# Facet-kinetic speed limit at the leading edge of a horizontal ribbon

A horizontal ribbon is drawn along the surface of its melt while new crystal forms at its leading edge. Let a flat facet end at that edge, make the angle $\theta$ with the melt surface, and advance into the melt at the normal speed $b\,\Delta T$. If the edge stays at rest in the laboratory, the pull speed is

$$V=\frac{b\,\Delta T}{\sin\theta}.$$

If the edge undercooling cannot exceed $\Delta T_{\max}$, the steady pull speed cannot exceed

$$V_{\max}=\frac{b\,\Delta T_{\max}}{\sin\theta}.$$

This page derives the limit twice, compares the premises, and applies it to a model germanium ribbon with a (100) surface.

## Geometry and conventions

- The $x$ axis is horizontal and points along the pull. The $y$ axis points up. The melt surface and the top of the ribbon both lie in the plane $y=0$.
- The leading edge is straight and perpendicular to the pull. In the steady state it lies at $x=0$.
- The facet runs from the edge down and downstream, along $y=-x\tan\theta$ with $0<\theta<\pi/2$. Crystal lies above this line and melt lies below it. The angle $\theta$ is therefore the wedge angle of the crystal.
- The unit normal of the facet, pointing into the melt, is $\mathbf n=(-\sin\theta,\,-\cos\theta)$.
- The crystal is rigid and moves at velocity $(V,0)$.
- The normal speed $v_n$ is the speed of the facet along $\mathbf n$ **relative to the crystal**. It measures the thickness of crystal added per unit time.
- The undercooling is $\Delta T=T_m-T_{\text{edge}}$, where $T_m$ is the melting temperature and $T_{\text{edge}}$ is the interface temperature at the leading edge.

The kinetic premise is that new layers start at the leading edge and spread over the whole facet, so that the edge undercooling sets one normal speed for the facet:

$$v_n=b\,\Delta T,\qquad b>0.$$

The facet coefficient $b$ is taken as constant up to $\Delta T_{\max}$.

## Route 1: follow the edge in the crystal frame

This route treats the edge as the line where two planes meet.

**Step 1. Move with the crystal.** Let $X=x-Vt$ and $Y=y$. In this frame the crystal is at rest. The top surface remains $Y=0$, while the facet advances parallel to itself.

**Step 2. Write the facet plane.** Let $s(t)$ be the distance the facet has advanced along its normal since $t=0$, so that $s(0)=0$ and $\dot s=v_n$. The points of the facet plane satisfy $\mathbf n\cdot(X,Y)=s(t)$, or

$$-X\sin\theta-Y\cos\theta=s(t).$$

**Step 3. Find the edge.** Setting $Y=0$ gives

$$X_e(t)=-\frac{s(t)}{\sin\theta}.$$

The edge thus runs upstream through the crystal frame at speed $v_n/\sin\theta$. Since $\sin\theta<1$, this is faster than the facet itself: the edge is an intersection point, and it travels along the surface rather than along the facet normal.

**Step 4. Return to the laboratory.** With $x_e=X_e+Vt$,

$$\frac{dx_e}{dt}=V-\frac{v_n}{\sin\theta}.$$

**Step 5. Require a steady edge.** Setting $dx_e/dt=0$ and inserting the kinetic law gives

$$V=\frac{v_n}{\sin\theta}=\frac{b\,\Delta T}{\sin\theta}.$$

**Step 6. Apply the cap.** At fixed $\theta$ the factor $b/\sin\theta$ is positive, so $V$ rises with $\Delta T$. The condition $\Delta T\le\Delta T_{\max}$ therefore gives $V\le b\,\Delta T_{\max}/\sin\theta=V_{\max}$.

## Route 2: balance the mass of crystal

This route does not track the edge. It compares the crystal made at the facet with the crystal carried away.

**Step 1. Choose a fixed region.** Take a strip of ribbon of width $w$. Close the region downstream by a vertical plane at $x=\ell$, chosen so that the facet reaches at least that far. At this plane the crystal has thickness

$$h=\ell\tan\theta.$$

Any thickening of the ribbon farther downstream lies outside the region.

**Step 2. Count the crystal that leaves.** Crystal of density $\rho_s$ crosses the vertical plane at speed $V$ through the area $wh$. The outflow is

$$\dot m_{\text{out}}=\rho_s V w h.$$

**Step 3. Count the crystal that forms.** The length of the facet inside the region is

$$\int_0^{\ell}\sqrt{1+\tan^2\theta}\;dx=\frac{\ell}{\cos\theta}=\frac{h}{\sin\theta}.$$

Each unit of facet area adds crystal mass at the rate $\rho_s v_n$, because $v_n$ is defined relative to the crystal. Hence

$$\dot m_{\text{in}}=\rho_s v_n\,\frac{wh}{\sin\theta}.$$

The melt density does not enter.

**Step 4. Require a steady amount of crystal.** No crystal enters or leaves through the top or the sides of the strip. In a steady state the crystal mass in the region is constant, so $\dot m_{\text{in}}=\dot m_{\text{out}}$:

$$\rho_s v_n\frac{wh}{\sin\theta}=\rho_s Vwh.$$

The density, the width and the thickness cancel. With $v_n=b\,\Delta T$,

$$V=\frac{b\,\Delta T}{\sin\theta}.$$

**Step 5. Apply the cap.** The largest crystallisation rate allowed on this facet is $\rho_s b\,\Delta T_{\max}\,wh/\sin\theta$. A steady outflow cannot exceed it. Dividing by $\rho_s wh$ gives

$$V\le V_{\max}=\frac{b\,\Delta T_{\max}}{\sin\theta}.$$

## What each route assumes

Both routes use a rigid crystal, a horizontal pull perpendicular to a straight edge, a fixed angle $\theta$, the kinetic law with constant $b$, and the cap on the edge undercooling. They differ in the rest.

| | Route 1: edge tracking | Route 2: mass balance |
|---|---|---|
| Condition for the steady state | The edge is at rest | The crystal mass in a fixed region is constant |
| Part of the facet used | The part that meets the surface | The whole part inside the region |
| Density | Not used | Uniform in the crystal |
| Exchange through top and sides | Not used away from the edge | None |
| Normal speed | Its value at the edge | Its average over the facet area |

The last row shows why the kinetic premise matters. If $v_n$ varied along the interface, Route 2 would give $V=\langle v_n\rangle/\sin\theta$, while Route 1 would use the value at the edge. A flat facet that moves parallel to itself has one normal speed, so the two values agree.

Neither route solves the heat flow. The result is an upper bound. Reaching it requires the further premise that a steady temperature field exists with $\Delta T=\Delta T_{\max}$ at the edge.

## Model germanium ribbon with a (100) surface

### The facet angle

The model ribbon has a cubic lattice, a (100) top surface and a leading facet of the {111} family, which is an assumption of the model. Take the upward direction as $[100]$ and the pull direction as $[011]$. The facet normal into the melt is then

$$\mathbf n=-\frac{1}{\sqrt3}(1,1,1).$$

Its component along the upward direction is $-1/\sqrt3=-\cos\theta$. Its component along the pull direction $(0,1,1)/\sqrt2$ is $-\sqrt{2/3}=-\sin\theta$. The angle is therefore 54.74°, and

$$V_{\max}=\sqrt{\frac32}\;b\,\Delta T_{\max}.$$

### The facet coefficient

The following readings are made up for the model and are not data for germanium.

| Edge undercooling (K) | Normal speed of the facet (mm/s) |
|---|---|
| 2.0 | 0.102 |
| 4.0 | 0.197 |
| 6.0 | 0.304 |
| 8.0 | 0.398 |

The kinetic law passes through the origin. Minimising $\sum_i(v_i-b\,\Delta T_i)^2$ with respect to $b$ gives

$$b=\frac{\sum_i v_i\,\Delta T_i}{\sum_i \Delta T_i^2}.$$

For these readings, $b$ is 0.0500 mm/(s K).

### The speed limit

Let the edge undercooling be capped at 7 K, which lies within the range of the readings. The facet then advances at no more than 0.350 mm/s along its normal, and the steady pull speed is limited to

**$V_{\max}$ = 0.429 mm/s.**

The formula also works in reverse. A steady pull at 0.3 mm/s needs an edge undercooling of

$$\Delta T=\frac{V\sin\theta}{b},$$

which is 4.90 K and lies below the cap.

The steady pull speed $V$ and the normal speed $v_n$ of the facet are plotted against the edge undercooling, with $\theta$ fixed at 54.74° and $b$ at 0.0500 mm/(s K). The line for $V$ is steeper by the factor $1/\sin\theta$ and meets the cap at $V_{\max}$ = 0.429 mm/s. Its continuation to the right of the cap is excluded for a steady pull.

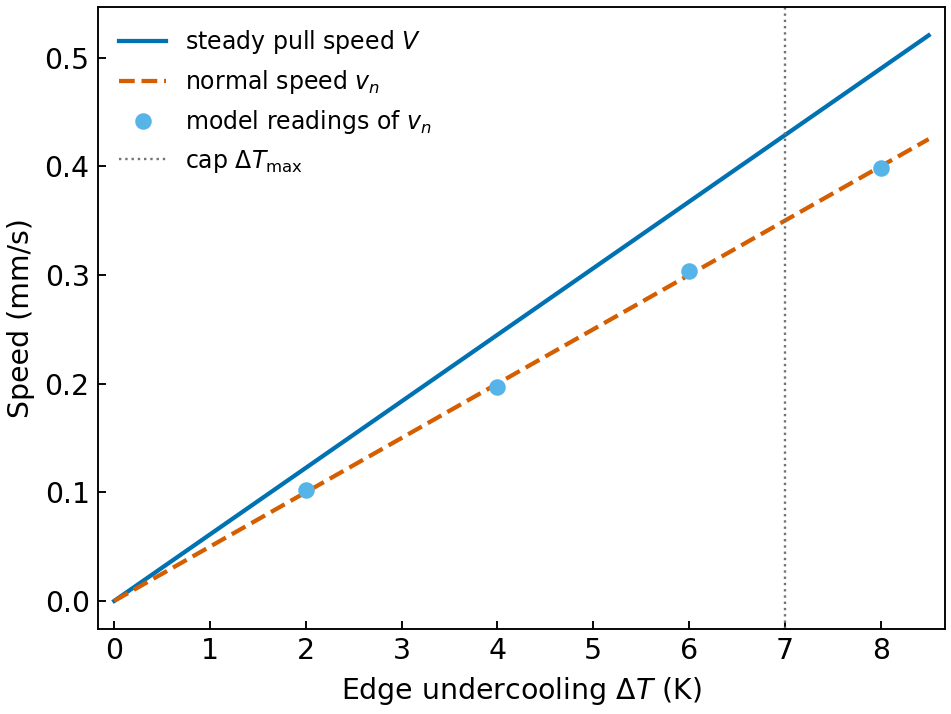

### A small tilt of the crystal

Suppose the crystal is rotated about its leading edge by a small angle $\delta$, counted positive when it makes the facet steeper. The melt surface stays level, so $\theta$ becomes $\theta+\delta$. At fixed $b\,\Delta T_{\max}$,

$$V_{\max}(\delta)=\frac{b\,\Delta T_{\max}}{\sin(\theta+\delta)},\qquad \frac{d\ln V_{\max}}{d\delta}\bigg|_{\delta=0}=-\cot\theta=-\frac1{\sqrt2}.$$

To first order, each degree of positive tilt lowers the limit by 1.23 %. For a tilt of 2° the full formula gives 0.419 mm/s when the facet becomes steeper and 0.440 mm/s when it becomes shallower.

### Pulling faster than the limit

Step 4 of Route 1 also describes an edge that is not at rest. For $V>V_{\max}$, while the same facet and the same cap remain in force,

$$\frac{dx_e}{dt}=V-\frac{b\,\Delta T}{\sin\theta}\ge V-V_{\max}>0.$$

The edge moves downstream with the ribbon. At a pull speed of 0.5 mm/s it retreats at 0.0713 mm/s or faster. Within 60 s it has moved by at least 4.28 mm.